# How a DRAM capacitor with a half-supply plate responds to change

A one-transistor DRAM cell stores a bit as the voltage 0 (low state) or $V_{DD}$ (high state) on one electrode of a SiO₂ capacitor, the storage node. The other electrode, the plate, is held at a bias $V_p$. The supply is 5 V, and the magnitude of the oxide field must not exceed $E_\mathrm{lim}$ = 5 MV/cm. How do the peak field, the allowed oxide thickness and the read signal respond, in sign and in size, when one condition of this design is changed?

## Model and baseline

The results hold under four premises.

1. The capacitor has parallel plates of area $A$, an oxide of thickness $t$ and a constant permittivity $\varepsilon=\varepsilon_r\varepsilon_0$, so that $C_s=\varepsilon A/t$. The oxide contains no charge and carries no current, and the electrodes are ideal conductors of equal work function. With the storage node at $V_s$, the oxide voltage is $V_\mathrm{ox}=V_s-V_p$ and the field is $V_\mathrm{ox}/t$.
2. The field limit is independent of thickness and, except in change 5, of polarity.
3. The access transistor is an ideal switch that writes the full levels. The storage node has no capacitance other than $C_s$.
4. The bit line has a capacitance $C_b$. Before a read it is precharged to half the present supply and then left floating.

We assume a relative permittivity $\varepsilon_r$ = 3.9, an area $A$ = 5 µm² and a bit-line capacitance $C_b$ = 200 fF. The capacitances, charges, energies and signals below belong to this model cell.

### The minimax bias

Define the half swing $a=V_{DD}/2$ and the plate offset $\delta=V_p-a$. The oxide voltage is then $a-\delta$ in the high state and $-a-\delta$ in the low state. A node voltage between the two levels gives an oxide voltage between these two values, so the two stored states set the extremes.

Call the larger of the two magnitudes the stress $S$. For $\delta\ge0$ it is $a+\delta$, reached in the low state. For $\delta\le0$ it is $a-\delta$, reached in the high state. Both cases are contained in

$$S=\max\left(|a-\delta|,\;|a+\delta|\right)=a+|\delta| . \tag{1}$$

The stress is smallest at $\delta=0$. This is the minimax property: the bias $V_p=V_{DD}/2$ minimises the largest oxide voltage, and the minimum is $V_{DD}/2$. The peak field and the smallest allowed thickness follow as

$$E_\mathrm{pk}=\frac{S}{t},\qquad t_\mathrm{min}=\frac{S}{E_\mathrm{lim}} . \tag{2}$$

Integrating $q\,dq/C_s$ from zero to the charge $C_sV_\mathrm{ox}$ gives the stored energy $C_sV_\mathrm{ox}^2/2$. For the high and low states it is

$$U_H=\tfrac12C_s(a-\delta)^2,\qquad U_L=\tfrac12C_s(a+\delta)^2 . \tag{3}$$

At $\delta=0$ both energies equal $C_sV_{DD}^2/8$.

### The read signal

A read connects the storage node to the bit line, and the two settle at a common voltage $V_f$. Let the node have been written to $V_s$ with the plate at $V_p$, and let the plate be at $V_p+u$ during the read. Conservation of the charge on node and bit line requires

$$C_s(V_s-V_p)+C_b\,a=C_s(V_f-V_p-u)+C_bV_f .$$

The bias $V_p$ cancels, and the bit line moves by

$$\Delta V=V_f-a=\frac{C_s}{C_s+C_b}\,(\pm a+u), \tag{4}$$

with the upper sign for the high state. Except in change 6 we set $u=0$. Both states then give a signal of magnitude $V_\mathrm{sig}=Q/(C_s+C_b)$, where $Q=C_sa$ is the signal charge. If the oxide has the thickness $t_\mathrm{min}$, equations (1) and (2) give

$$Q=\varepsilon AE_\mathrm{lim}\,\frac{a}{a+|\delta|} . \tag{5}$$

The half-supply bias therefore also maximises the signal charge that a given area can hold within the field limit.

### Baseline values

The baseline cell has $\delta=0$ and $t=t_\mathrm{min}$. Its quantities carry the subscript 0.

| Quantity | Value |
|---|---|
| Plate bias and stress | 2.50 V |
| Thickness $t_0$ | 5 nm |
| Capacitance $C_0$ | 34.5 fF |
| Signal charge $Q_0$ | 86.3 fC |
| Energy in either state $U_0$ | 108 fJ |
| Read signal $V_{\mathrm{sig},0}$ | 368 mV |

We distinguish two responses to a change. The cell **as built** keeps the thickness $t_0$, and its field responds. The **resized** cell takes the new $t_\mathrm{min}$ at the same area, and its capacitance responds.

## Change 1: the plate bias is off centre

The plate sits 0.25 V above or below half supply, at the same voltage during writing and reading.

**Reasoning.** The two oxide voltages differ by $V_{DD}$ whatever the bias. The offset therefore relieves one state by as much as it loads the other, and the stress follows the loaded state. The peak field must rise for either sign of the offset. The read signal as built should stay the same, because a constant plate voltage contributes the same charge before and after the switch closes.

**Calculation.** For the cell as built, equations (1) and (2) give

$$\frac{E_\mathrm{pk}}{E_\mathrm{lim}}=1+\frac{|\delta|}{a} .$$

The peak field rises by 10.0 % to 5.50 MV/cm, above the limit. The minimum of $S$ is a corner with slopes $-1$ and $+1$, so a bias error raises the stress in first order. For the positive offset, equation (3) raises $U_L$ by 21.0 % and lowers $U_H$ by 19.0 %; the negative offset exchanges the two. By equation (4) the read signal stays at 368 mV.

To tolerate the offset, the oxide must be resized to 5.50 nm. By equation (5) the signal charge then falls by 9.1 %. The read signal falls by 7.9 % to 339 mV.

## Change 2: the plate is grounded

**Reasoning.** A grounded plate leaves the low state free of field and puts the whole supply across the oxide in the high state. The stress doubles, so the resized oxide is twice as thick and the capacitance is halved. The read signal should fall by less than half, because the halved signal charge is shared over a smaller total capacitance.

**Calculation.** With $\delta=-a$, equation (1) gives $S=V_{DD}$. As built, the peak field would be 10 MV/cm. The resized oxide is 10 nm thick, so at a fixed field limit the half-supply bias permits half the thickness that a grounded plate needs. The capacitance becomes $C_0/2$ = 17.3 fF, and

$$\frac{V_\mathrm{sig}}{V_{\mathrm{sig},0}}=\frac{C_0/2}{C_0/2+C_b}\cdot\frac{C_0+C_b}{C_0}=\frac{C_0+C_b}{C_0+2C_b} .$$

This ratio lies between 1/2 and 1 and tends to 1/2 as $C_b/C_0$ grows without bound. Here it is 0.540, and the signal is 199 mV.

The energies become $U_L=0$ and $U_H=C_0V_{DD}^2/4$ = 216 fJ. The high state holds twice the baseline energy because the same field fills twice the volume.

## Change 3: the supply drifts

The supply moves from its nominal value $V_{DD}$ to $V_{DD}+v$, with $v$ = ±0.5 V, and the cell as built is written at the new supply. The plate either tracks half the new supply or stays fixed at its baseline voltage.

**Reasoning.** A tracking plate divides the change equally between the two states, so the stress changes by $v/2$. A fixed plate passes the whole change to the high state and none to the low state. With a fixed plate, a rise in supply should therefore add twice as much field as with tracking. A fall should bring no relief, because the low state still carries its old voltage.

**Calculation.** The new half swing is $a=(V_{DD}+v)/2$. The offset is $\delta=0$ for the tracking plate and $\delta=-v/2$ for the fixed plate. Equation (1) gives

$$S_\mathrm{track}=\frac{V_{DD}+v}{2},\qquad S_\mathrm{fixed}=\frac{V_{DD}+v+|v|}{2} .$$

| Supply (V) | Peak field, tracking plate (MV/cm) | Peak field, fixed plate (MV/cm) |
|---|---|---|
| 5.50 | 5.50 (up 10.0 %) | 6 (up 20.0 %) |
| 4.50 | 4.50 (down 10.0 %) | 5 (unchanged) |

An oxide that respects the limit over this whole supply range needs 5.50 nm with a tracking plate and 6 nm with a fixed one. The read signal as built is proportional to $a$ and independent of the plate bias, so it changes by ±10.0 % in both arrangements.

## Change 4: the cell is resized for a lower supply

The supply is lowered to $kV_{DD}$ = 3 V, so that $k$ = 0.60. The plate is set to half the new supply, and the oxide is resized.

**Reasoning.** At a fixed field limit the thickness shrinks in proportion to the supply, and the capacitance grows in inverse proportion. The signal charge stays the same, since the charge per area is the permittivity times an unchanged field. The read signal should fall, because this charge is shared over a larger total capacitance. It should fall by a smaller fraction than the supply, because the bit-line part of that capacitance does not grow.

**Calculation.** With $\delta=0$, equations (2), (3) and (5) give

$$t=kt_0,\qquad C_s=\frac{C_0}{k},\qquad Q=Q_0,\qquad U_H=U_L=kU_0 .$$

The read signal changes by the factor

$$\frac{V_\mathrm{sig}}{V_{\mathrm{sig},0}}=\frac{C_0+C_b}{C_0/k+C_b}=k\,\frac{C_0+C_b}{C_0+kC_b} .$$

For $k<1$ the first form is less than 1 and the second is greater than $k$, as predicted. The oxide thins to 3 nm, the capacitance rises to 57.6 fF, and the stored energy drops to 64.7 fJ. The signal is 335 mV, a loss of 8.9 % for a supply reduction of 40.0 %. Without resizing, the signal would follow the supply down to 221 mV.

## Change 5: one polarity has a lower field limit

The limit for positive oxide voltage stays at $E_+=E_\mathrm{lim}$. The limit on the field magnitude for negative oxide voltage is lowered to an assumed $E_-$ = 4 MV/cm.

**Reasoning.** The low state has the negative oxide voltage and now tolerates less of it. The plate should move toward the low level, below half supply, and pass some voltage to the high state. The oxide must become thicker, but by less than it would with the plate left in place.

**Calculation.** Both states must satisfy $-E_-t\le V_\mathrm{ox}\le E_+t$. The high state sets the upper bound and the low state the lower one:

$$V_{DD}-V_p\le E_+t,\qquad V_p\le E_-t .$$

Adding the two conditions gives $V_{DD}\le(E_++E_-)\,t$. The smallest thickness is reached when both hold as equalities, at

$$t_\mathrm{min}=\frac{V_{DD}}{E_++E_-},\qquad V_p=V_{DD}\,\frac{E_-}{E_++E_-} . \tag{6}$$

The best bias moves down by 0.278 V to 2.22 V. The thickness rises by 11.1 % to 5.56 nm. A plate left at half supply would need $a/E_-$ = 6.25 nm, a rise of 25.0 %.

A grounded plate still needs $V_{DD}/E_+$. The ratio of the best thickness to this one is $E_+/(E_++E_-)$ = 0.556, in place of 1/2. Half supply continues to minimise the largest voltage, but with unequal limits it no longer minimises the thickness. For $E_-=E_+$, equation (6) returns the baseline.

Compared with equal limits, the lower limit $E_-$ = 4 MV/cm demands a thicker oxide only where the low state sets the thickness, as the plot of $t_\mathrm{min}$ against $V_p$ shows for $V_{DD}$ = 5 V and $E_+$ = 5 MV/cm. The two curves fall together from 10 nm at a grounded plate until $V_p$ = 2.22 V, where the curve for unequal limits turns upward from its minimum of 5.56 nm. The curve for equal limits falls further, to a corner of 5 nm at half supply, where the other has already risen to 6.25 nm.

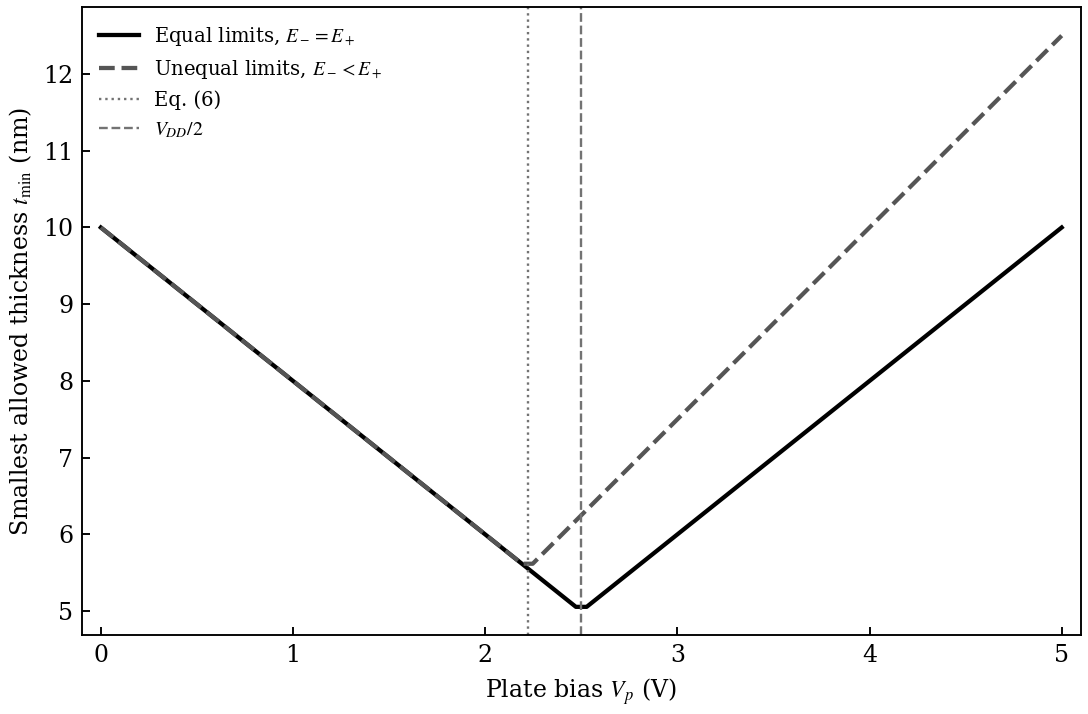

## Change 6: the plate moves while the bit is stored

The baseline cell is written with the plate at half supply. After the switch opens, the plate steps up by $u$ = 0.25 V, the size of the offset in change 1, and stays there during the read.

**Reasoning.** The open switch fixes the charge on the storage node. The oxide voltage therefore keeps its value, and the node rises with the plate. The field during storage should not change. Both stored levels move up relative to the bit-line precharge, so the high signal should grow and the low signal should shrink in magnitude by the same amount.

**Calculation.** The node voltages become $V_{DD}+u$ and $u$. The oxide voltages remain $\pm a$, and the peak field during storage remains 5 MV/cm. Equation (4) shifts both signals by

$$\frac{C_0}{C_0+C_b}\,u=V_{\mathrm{sig},0}\,\frac{u}{a},$$

which is 36.8 mV. The high state now moves the bit line up by 405 mV, and the low state moves it down by 331 mV. The weaker signal has lost the fraction $|u|/a$ = 10.0 %. It would vanish at $|u|=a$ = 2.50 V and change sign beyond that.

Once the cell is rewritten with the plate at its new voltage, the step becomes the constant offset of change 1. Both signals then return to a magnitude of 368 mV, and the peak field rises to 5.50 MV/cm. The same plate error thus costs the fraction $|u|/a$ of the weaker signal for a bit written before the step, and adds that fraction to the peak field for a bit written after it.